# The infinite-range Ising model by Hubbard–Stratonovich transformation

In the infinite-range Ising model every spin is coupled equally to every other, so the energy depends on the spins through their sum. A Gaussian identity then turns the sum over $2^N$ configurations into one ordinary integral. This page derives that integral, obtains from it the free energy for $N\to\infty$ and its finite-size correction, and applies the result to a model of hydrogen atoms that interact through the uniform dilatation of a niobium crystal.

## 1. Premises and conventions

There are $N$ classical spins $s_i=\pm1$ with the energy

$$H=-\frac{J}{2N}M^2-hM,\qquad M=\sum_{i=1}^N s_i. \tag{1}$$

- The coupling $J>0$ and the real field $h$ are energies, and neither depends on $N$. The factor $1/N$ makes the energy of the aligned state proportional to $N$.
- The spins are in equilibrium at a temperature $T>0$. We write $\beta=1/k_BT$ and $K=\beta J$.
- The square $M^2$ contains the $N$ terms $s_i^2=1$, which add the constant $-J/2$ to $H$. We keep them. The Hamiltonian summed over distinct pairs is $H+J/2$, and its free energy per spin is higher by $J/2N$, which is of the same order as the correction derived below.

The partition function is $Z_N=\sum_{\{s\}}e^{-\beta H}$, and the free energy per spin is $f_N=-(k_BT/N)\ln Z_N$. There are $\binom{N}{j}$ configurations with $j$ spins up, and each has $M=2j-N$. Hence

$$Z_N=\sum_{j=0}^N\binom{N}{j}\exp\left[\frac{K(2j-N)^2}{2N}+\beta h\,(2j-N)\right]. \tag{2}$$

This finite sum serves as the independent check in Section 9.

## 2. The transformation

The term $M^2$ in the exponent prevents the Boltzmann weight from factorising over the spins. To make the exponent linear in $M$, introduce a real variable $x$ and complete the square:

$$-\frac{NK}{2}x^2+KMx=-\frac{NK}{2}\left(x-\frac MN\right)^2+\frac{KM^2}{2N}. \tag{3}$$

Because $K>0$, the exponential of the first term on the right has the integral $\sqrt{2\pi/NK}$ over the real line, whatever the value of $M$. Exponentiating (3) and integrating gives the Hubbard–Stratonovich identity

$$e^{KM^2/2N}=\sqrt{\frac{NK}{2\pi}}\int_{-\infty}^{\infty}dx\;e^{-NKx^2/2+KMx}. \tag{4}$$

Insert (4) into $Z_N$. The sum over configurations is finite, so it may be taken inside the integral. At fixed $x$ the spins are independent and each feels the field $Jx+h$:

$$\sum_{\{s\}}e^{\beta(Jx+h)M}=\prod_{i=1}^N\sum_{s_i=\pm1}e^{\beta(Jx+h)s_i}=\left[2\cosh\beta(Jx+h)\right]^N .$$

Writing this power as an exponential, we obtain

$$Z_N=\sqrt{\frac{N\beta J}{2\pi}}\int_{-\infty}^{\infty}dx\;e^{-N\beta\phi(x)}, \tag{5}$$

$$\phi(x)=\frac{Jx^2}{2}-k_BT\ln\left[2\cosh\beta(Jx+h)\right]. \tag{6}$$

No approximation has been made, so (5) holds for every $N\ge1$. The function $\phi$ does not contain $N$.

The inequality $\ln(2\cosh u)\le|u|+\ln2$ gives $\phi(x)\ge Jx^2/2-J|x|-|h|-k_BT\ln2$. The integral therefore converges, and the continuous function $\phi$ attains a global minimum, whose value we call $\phi_0$.

## 3. The minima of $\phi$

With the abbreviation $t=\tanh\beta(Jx+h)$, for which $dt/dx=K(1-t^2)$, the derivatives of (6) are

$$\begin{aligned}\phi'&=J(x-t), & \phi''&=J\left[1-K(1-t^2)\right],\\ \phi'''&=2JK^2\,t(1-t^2), & \phi''''&=2JK^3(1-t^2)(1-3t^2).\end{aligned} \tag{7}$$

A stationary point $x=m$ thus satisfies the mean-field equation

$$m=\tanh\beta(Jm+h), \tag{8}$$

which implies $|m|<1$. The curvature at that point is

$$\phi''(m)=JD,\qquad D=1-K(1-m^2). \tag{9}$$

For large $N$ we shall need the number $g$ of global minima and the sign of $D$ at each. Four cases cover all values of $K$ and $h$.

**Zero field, $K<1$.** By (7), $\phi''\ge J(1-K)>0$ everywhere. The even function $\phi$ is strictly convex, so it has one minimum, at $m=0$, with $D=1-K>0$.

**Zero field, $K=1$.** Now $\phi'=J(x-\tanh x)$ has the sign of $x$. There is again one minimum, at $m=0$, but $D=0$. This is the critical point, and it defines

$$k_BT_c=J. \tag{10}$$

**Zero field, $K>1$.** For $x>0$ we have $t>0$ and hence $\phi'''>0$, so $\phi'$ is strictly convex there. It starts from $\phi'(0)=0$ with the negative slope $J(1-K)$ and tends to $+\infty$. It therefore has one positive zero $m_0$. A convex function that rises from a negative value to zero has a positive slope at that zero, so $D>0$. Since $\phi$ is even, there are $g=2$ global minima, at $\pm m_0$, separated by a maximum at $x=0$.

**Nonzero field, any $K$.** Take $h>0$. For $x>0$, $\cosh\beta(Jx+h)>\cosh\beta(-Jx+h)$, so $\phi(x)<\phi(-x)$ and a global minimum cannot lie at negative $x$. On $x\ge0$ the function $\phi'$ is strictly convex and starts from $\phi'(0)=-J\tanh\beta h<0$. By the preceding argument it has one zero there, with $D>0$, so $g=1$. The case $h<0$ follows because $\phi$ is unchanged when $x$ and $h$ both change sign.

In summary, $D>0$ at every global minimum except at the critical point. The multiplicity is $g=2$ for $h=0$ and $T<T_c$, and $g=1$ otherwise. From here on $m$ denotes a global minimum.

## 4. The thermodynamic limit

Take the minimum value out of the integral (5) by defining

$$\Lambda_N=\ln Z_N+N\beta\phi_0=\ln\left[\sqrt{\frac{NK}{2\pi}}\int_{-\infty}^{\infty}dx\;e^{-N\beta(\phi-\phi_0)}\right]. \tag{11}$$

Then $f_N=\phi_0-k_BT\Lambda_N/N$, and the task is to bound $\Lambda_N$ from both sides.

**Lower bound.** By (7), $\phi''\le J$ everywhere. Taylor's theorem about $m$, where $\phi'$ vanishes, gives $\phi(x)-\phi_0\le J(x-m)^2/2$. The integral in (11) is then at least $\sqrt{2\pi/NK}$, which cancels the prefactor. Hence $\Lambda_N\ge0$.

**Upper bound.** Since $\phi-\phi_0\ge0$ and $N\ge1$, the integrand in (11) is at most $e^{-\beta(\phi-\phi_0)}$, its value for a single spin. The prefactor is $\sqrt N$ times that for a single spin. Hence $\Lambda_N\le\Lambda_1+\tfrac12\ln N$, where $\Lambda_1=\ln(2e^{K/2}\cosh\beta h)+\beta\phi_0$ follows from (2) and does not depend on $N$.

Together the two bounds read

$$\phi_0-\frac{k_BT}{N}\left(\Lambda_1+\frac12\ln N\right)\le f_N\le\phi_0 . \tag{12}$$

The left side tends to $\phi_0$ as $N$ grows, so

$$f=\lim_{N\to\infty}f_N=\min_x\phi(x). \tag{13}$$

The mean-field free energy is therefore the exact free energy per spin of the infinite system. The proof did not use $D>0$, so (13) holds at every $T>0$ and every $h$, including the critical point.

## 5. The finite-size correction

Fix $T$ and $h$ away from the critical point, so that $D>0$. We evaluate (11) by Laplace's method, which applies because $\phi$ is smooth, has finitely many global minima of positive curvature, and gives a convergent integral.

**Step 1: discard the region away from the minima.** Surround each global minimum by a window of fixed width, narrow enough that the windows do not overlap and that $\phi''\ge JD/2$ inside them. Outside the windows $\phi-\phi_0\ge\eta$ for some $\eta>0$, and so

$$e^{-N\beta(\phi-\phi_0)}\le e^{-(N-1)\beta\eta}\,e^{-\beta(\phi-\phi_0)} .$$

The last factor is integrable. The outside region, with any local minimum that lies higher than $\phi_0$, thus contributes an amount that falls exponentially with $N$.

**Step 2: rescale inside a window.** Substitute $x=m+y/\sqrt{NKD}$. The Jacobian combines with the prefactor in (11) to give $1/\sqrt{2\pi D}$. Taylor expansion with the derivatives (7), taken at $t=m$, turns the exponent into

$$N\beta(\phi-\phi_0)=\frac{y^2}{2}+\frac{a_3y^3}{\sqrt N}+\frac{a_4y^4}{N}+\dots,$$

$$a_3=\frac{K^{3/2}\,m(1-m^2)}{3D^{3/2}},\qquad a_4=\frac{K^2(1-m^2)(1-3m^2)}{12D^2}.$$

The condition on $\phi''$ bounds the integrand by $e^{-y^2/4}$ throughout the window. The ends of the window move out in proportion to $\sqrt N$, so extending each Gaussian integral to the whole $y$ axis changes it by an exponentially small amount.

**Step 3: integrate order by order.** Expanding the exponential gives

$$e^{-y^2/2}\left[1-\frac{a_3y^3}{\sqrt N}+\frac1N\left(\frac{a_3^2y^6}{2}-a_4y^4\right)+\dots\right].$$

The terms with half-integer powers of $1/N$ are odd in $y$ and integrate to zero. The normalised Gaussian has the moments $\langle y^4\rangle=3$ and $\langle y^6\rangle=15$. One window therefore contributes $D^{-1/2}\left[1+c/N+O(N^{-2})\right]$ to the bracket in (11), where

$$c=\frac{15}{2}a_3^2-3a_4=\frac{5K^3m^2(1-m^2)^2}{6D^3}-\frac{K^2(1-m^2)(1-3m^2)}{4D^2}. \tag{14}$$

**Step 4: add the windows.** Both $D$ and $c$ are even in $m$, so the two minima at $\pm m_0$ contribute equally when $g=2$. In all cases

$$\Lambda_N=\ln g-\frac12\ln D+\frac cN+O(N^{-2}). \tag{15}$$

Inserting this into $f_N=\phi_0-k_BT\Lambda_N/N$ gives the main result:

$$\boxed{f_N=\min_x\phi+\frac{k_BT}{2N}\ln\left[1-\beta J(1-m^2)\right]-\frac{k_BT}{N}\ln g+O(N^{-2})} \tag{16}$$

The contributions of the minima add in $Z_N$. A second minimum therefore leaves the fluctuation term $(k_BT/2N)\ln D$ as it is and adds the separate term $-(k_BT/N)\ln2$. Since $0<D<1$, the total correction of order $1/N$ is negative, in agreement with the upper bound in (12).

Equation (16) is an expansion for $N\to\infty$ at fixed $T$ and $h$, and its first omitted term is $-k_BTc/N^2$. For $h=0$ and $T>T_c$, (14) reduces to $c=-K^2/[4(1-K)^2]$. The requirement $|c|/N\ll1$ then becomes $(T-T_c)/T_c\gg1/(2\sqrt N)$, so the closer the temperature is to $T_c$, the larger $N$ must be.

## 6. The critical point

At $K=1$ and $h=0$ the curvature vanishes and (16) does not apply. Here $\phi_0=-k_BT_c\ln2$, and

$$\beta(\phi-\phi_0)=\frac{x^2}{2}-\ln\cosh x=\frac{x^4}{12}+O(x^6).$$

Choose a window in which this function is at least $x^4/24$. The region outside it is exponentially small, as in Step 1. Inside, substitute $x=(12/N)^{1/4}u$. The integrand tends to $e^{-u^4}$ and is bounded by $e^{-u^4/2}$, so the dominated convergence theorem applies. With $\int_{-\infty}^{\infty}e^{-u^4}du=\Gamma(1/4)/2$ we find

$$\Lambda_N=\frac14\ln N+\ln A+o(1),\qquad A=\frac{12^{1/4}\,\Gamma(1/4)}{2\sqrt{2\pi}}. \tag{17}$$

The constant is $A$ = 1.346. At the critical point the leading correction to the free energy per spin is thus $-(k_BT_c/4N)\ln N$, which lies within the bounds (12).

## 7. The auxiliary variable and the order parameter

Before either the sum or the integral is carried out, the integrand of $Z_N$ is a positive joint weight for $x$ and the spins. By (3), at fixed spins $x$ is Gaussian with mean $M/N$ and variance $1/NK$. Averaging over the spins gives

$$\langle x\rangle=\frac{\langle M\rangle}{N}. \tag{18}$$

Summing over the spins first shows instead that $x$ has the weight $e^{-N\beta\phi}$, which by Step 1 concentrates at the global minima. For $g=1$ the magnetisation per spin therefore tends to $m$. For $g=2$ symmetry makes $\langle M\rangle$ vanish at every $N$. If we take $N\to\infty$ first and then let $h\to0^\pm$, the field selects one minimum and the magnetisation tends to $\pm m_0$. Below $T_c$ it thus jumps by $2m_0$ as $h$ passes through zero.

Differentiating (8) with respect to $h$ gives $\chi=\beta(1-m^2)(J\chi+1)$ for the susceptibility $\chi=\partial m/\partial h$, so

$$\chi=\frac{\beta(1-m^2)}{D}. \tag{19}$$

In zero field above $T_c$ this is $\chi=1/[k_B(T-T_c)]$. The vanishing of $D$ causes both this divergence and that of the logarithm in (16).

For small $m$, write (8) as $\beta h=\operatorname{artanh}m-Km=(1-K)m+m^3/3+\dots$ In zero field this gives $m_0^2\simeq3(1-T/T_c)$ just below $T_c$. At $T=T_c$ it gives $m^3\simeq3h/J$.

## 8. Elastic dipoles and the uniform density mode

Consider a cubic crystal of volume $V=Nv$ with $N$ equivalent interstitial sites, each empty or holding one hydrogen atom: $n_i=0$ or $1$, and $N_H=\sum_in_i$. The model has these premises.

- The host is a classical linear elastic medium with free surfaces. Its elastic constants depend neither on temperature nor on hydrogen content.
- Each hydrogen atom is an isotropic elastic dipole of strength $P$, meaning that its energy in a strain field $\varepsilon$ is $-P\operatorname{tr}\varepsilon$. Both $P$ and the volume per site $v$ are assumed parameters.
- The atoms have no direct interaction. They are exchanged with a reservoir at chemical potential $\mu$, measured from the energy of an atom in the unstrained crystal.

Split the strain and the hydrogen density each into a volume average and a remainder of zero average. The cross terms integrate to zero in both the elastic energy and the dipole energy. The uniform density mode, whose amplitude is $N_H$, therefore couples to the average strain, and the nonuniform density modes couple to the remainder. As a last premise we keep the average strain and drop the remainder, so that the model describes a homogeneously strained crystal.

Write the average strain in the cubic axes as $\varepsilon_{ab}=\theta\,\delta_{ab}/3+e_{ab}$, where $\theta$ is the dilatation and $e$ is traceless. The elastic energy density of a cubic crystal becomes

$$\frac B2\theta^2+\frac{C_{11}-C_{12}}{2}\sum_ae_{aa}^2+2C_{44}\sum_{a<b}e_{ab}^2,\qquad B=\frac{C_{11}+2C_{12}}{3}. \tag{20}$$

The traceless part does not couple to the dipoles. For $C_{11}>C_{12}$ and $C_{44}>0$ it gives a convergent Gaussian factor that is the same with and without hydrogen. What remains, including the reservoir term, is

$$E=\frac12NvB\,\theta^2-P\theta N_H-\mu N_H. \tag{21}$$

At fixed $N_H$ this is smallest at $\theta=\theta_1N_H/N$, where $\theta_1=P/(Bv)$ is the dilatation at full occupation. The elastic part then equals $-P^2N_H^2/(2NvB)$. This is an attraction of equal strength between all atoms, with the factor $1/N$ of (1). If $\theta$ were held fixed instead, (21) would be linear in the $n_i$ and the sites would be independent.

Now put $n_i=(1+s_i)/2$, so that $N_H=(N+M)/2$, and put $\theta=\theta_1(1+x)/2$. With

$$J=\frac{P^2}{4Bv},\qquad h=J+\frac\mu2, \tag{22}$$

the first two terms of (21) become $NJ(1+x)^2/2$ and $-J(1+x)(N+M)$. The terms $NJx$ cancel, leaving

$$E=\frac{NJ}{2}x^2-(Jx+h)M-\frac N2(J+\mu). \tag{23}$$

Sum $e^{-\beta E}$ over the occupations, integrate over $x$, and divide by the same integral for the empty crystal, which is $\sqrt{2\pi/NK}$. By (5), the grand partition function of the hydrogen is

$$\Xi=e^{N\beta(J+\mu)/2}\,Z_N. \tag{24}$$

The grand potential per site is thus $f_N-(J+\mu)/2$. In this model the Hubbard–Stratonovich variable is the dilatation, shifted and rescaled, and the prefactor in (5) is the normalisation by the empty crystal.

The results for the spins now carry over. By (18) the mean occupation is $(1+\langle x\rangle)/2$. Below $T_c$ and for $N\to\infty$ it jumps from $(1-m_0)/2$ to $(1+m_0)/2$ at $h=0$, that is at $\mu=-2J$, while the dilatation jumps by $\theta_1m_0$.

The potential per unit volume at given $\theta$ is $\phi/v$ plus a constant. Its second derivative with respect to $\theta$ at the minimum is the bulk modulus at fixed chemical potential:

$$B_\mu=\frac{JD}{v}\left(\frac{2}{\theta_1}\right)^2=BD. \tag{25}$$

The fluctuation term of (16), taken for the whole crystal, is therefore $\tfrac12k_BT\ln(B_\mu/B)$. It is the change in free energy of one classical harmonic coordinate, the dilatation, whose stiffness the mobile hydrogen lowers from $B$ to $B_\mu$.

## 9. Numerical illustration: hydrogen in niobium

For bcc Nb we take the compiled room-temperature values listed by Blaschke: $C_{11}$ = 246.5 GPa, $C_{12}$ = 134.5 GPa and $C_{44}$ = 28.73 GPa. They satisfy the conditions stated after (20) and give $B$ = 171.8 GPa. We assume a dipole strength $P$ = 3 eV and a volume per site $v$ = 50 Å³. The numbers below rest on these two assumed parameters and are results of the model.

The dilatation at full occupation is $\theta_1$ = 0.0559. Equations (22) and (10) give $J$ = 42.0 meV and $T_c$ = 487 K.

Take $T$ = 300 K and $\mu=-2J$ = −83.9 meV, so that $h=0$. Then $K$ = 1.623, which exceeds 1, so $g=2$. The positive root of (8) is $m_0$ = 0.8968, and (6) gives $\phi_0$ = −22.13 meV.

The two minima are a dilute state with occupation 0.0516 and a dense state with occupation 0.948. Their dilatations differ by 0.0502. In both states $D$ = 0.682, so that $B_\mu$ = 117 GPa, and (14) gives $c$ = 0.737.

The table compares $\Lambda_N$, computed from the finite sum (2) without any use of the transformation, with the expansion (15).

| $N$ | $\Lambda_N$ from the sum (2) | $\ln2-\tfrac12\ln D$ | $\ln2-\tfrac12\ln D+c/N$ |
|---|---|---|---|
| 40 | 0.9081 | 0.8844 | 0.9028 |
| 80 | 0.8946 | 0.8844 | 0.8936 |
| 160 | 0.8892 | 0.8844 | 0.8890 |

As $N$ grows, the sum approaches the constant in the third column, and the term $c/N$ accounts for most of the remaining difference in each row. For $N$ = 160 the sum gives $f_N-\phi_0$ = −0.1437 meV. Equation (16) gives −0.1429 meV, of which −0.0309 meV comes from the fluctuations of the dilatation about one minimum and −0.1120 meV from the presence of two minima.

The quantity $\Lambda_N$ from the sum (2) is plotted against temperature for the three sizes in the table, at $h=0$ and $J$ = 42.0 meV, together with its limit $\ln2-\tfrac12\ln D$ for $N\to\infty$. At low temperature $D$ is close to 1, and all curves approach the value $\ln2$ that comes from the two minima. Towards $T_c$ = 487 K the limit rises steeply while the sums stay finite, so a larger $N$ is needed for (16) to hold.

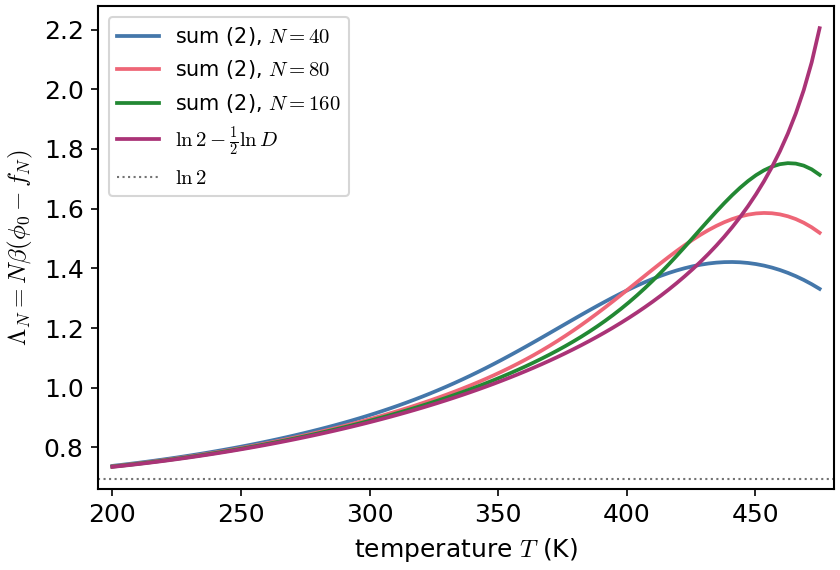

